# Splitting or rupture: inferring the critical lid thickness

A gas blister opens at the proton-implanted plane of silicon. Its lid, the future free-standing foil, must survive until the crack spreads sideways.

## Problem

Two circular blisters lie on one (111) wafer after one MeV proton implantation. Lid B has been thinned from its outer face. Pressure rises slowly. Lid A begins to spread intact; lid B ruptures before it spreads. The readings at these events are made up for this exercise and rounded as data are; the ± values are independent standard uncertainties.

| Reading | A, spreads | B, ruptures |
|---|---|---|
| Thickness $h$ (µm) | 20.0 ± 0.2 | 5.0 ± 0.1 |
| Radius $a$ (µm) | 300 ± 3 | 60.0 ± 0.6 |
| Central deflection $w_0$ (µm) | 2.05 ± 0.03 | 0.50 ± 0.01 |

Infer the fracture energy $G_c$, the lid strength $\sigma_f$ and the critical thickness $h_c$.

**Premises.** Each lid is a thin, linear elastic plate with small deflection, no residual stress and no stretching, clamped to a rigid substrate under uniform pressure $p$. Both lids share $G_c$ and $\sigma_f$. The crack spreads at $G=G_c$; a lid ruptures when its largest tensile stress reaches $\sigma_f$.

## Plate relations

Let $E'=E/(1-\nu^2)$ and $D=E'h^3/12$. The clamped solution of $D\nabla^4w=p$ is

$$w=w_0\left(1-\frac{r^2}{a^2}\right)^2,\qquad w_0=\frac{pa^4}{64D}.$$

The principal bending moments are linear in $r^2$. Relative to $pa^2/8$, their magnitudes are $(1+\nu)/2$ at the centre and $1$ (radial) and $\nu$ (hoop) at the edge. For $0<\nu<1$ the radial edge stress is therefore the largest. The edge curvature is $8w_0/a^2$, so

$$\sigma=\frac{E'h}{2}\,\frac{8w_0}{a^2}=\frac{4E'hw_0}{a^2}.$$

The blister volume is $V=\pi a^2w_0/3$. At fixed pressure,

$$G=\frac{1}{2\pi a}\frac{\partial}{\partial a}\left(\frac{pV}{2}\right)=\frac{p^2a^4}{128D}=\frac{8E'h^3w_0^2}{3a^4}.$$

Eliminating $w_0$ gives $\sigma^2=6E'G/h$. At $G=G_c$ the edge stress is thus independent of radius and pressure, and the lid survives spreading if

$$h>h_c=\frac{6E'G_c}{\sigma_f^2}.$$

## Inference

Compiled elastic constants (Oses 2018) are $C_{11}=$ 165.64 GPa, $C_{12}=$ 63.94 GPa and $C_{44}=$ 79.51 GPa. Let $S_{ij}$ be the corresponding compliances and $S_0=S_{11}-S_{12}-S_{44}/2$. Rotating the compliance tensor into the (111) plane gives, for every in-plane direction,

$$\frac1E=S_{11}-\frac{S_0}{2},\qquad -\frac{\nu}{E}=S_{12}+\frac{S_0}{6}.$$

Hence $E'=$ 181 GPa. Lid A gives $G_c$ and lid B gives $\sigma_f$:

- $G_c=$ 2.01 ± 0.12 J/m²
- $\sigma_f=$ 504 ± 17 MPa

These uncertainties hold $E'$ fixed. In the critical thickness $E'$ cancels:

$$h_c=\frac{h_A^3w_A^2a_B^4}{h_B^2w_B^2a_A^4}.$$

## Errors

With $\delta_x=u(x)/x$, first-order propagation gives

$$\delta_{G_c}^2=9\delta_{h_A}^2+4\delta_{w_A}^2+16\delta_{a_A}^2,$$

$$\delta_{\sigma_f}^2=\delta_{h_B}^2+\delta_{w_B}^2+4\delta_{a_B}^2,\qquad \delta_{h_c}^2=\delta_{G_c}^2+4\delta_{\sigma_f}^2.$$

**Result:** $h_c=$ 8.61 ± 0.78 µm.

A scale error common to both radii, or to both deflections, cancels in $h_c$. One common to both thicknesses enters with exponent $3-2=1$.

The inferred value satisfies $h_B<h_c<h_A$, in agreement with the two observed events. This order persists if $h_c$ alone is shifted by three standard uncertainties either way.

Setting $G=G_c$ in $\sigma^2=6E'G/h$ gives the edge stress at which a lid would spread, plotted here against its thickness for fixed $E'=$ 181 GPa and $G_c=$ 2.01 J/m². The curve falls with thickness and crosses the inferred strength $\sigma_f=$ 504 MPa at $h_c$. Lid A, whose reading fixes the curve, spreads below $\sigma_f$; lid B, whose reading fixes $\sigma_f$, ruptures before its stress reaches the curve.

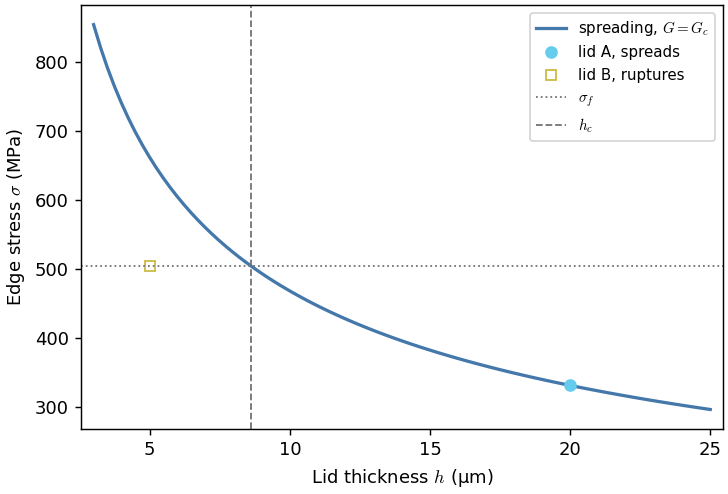

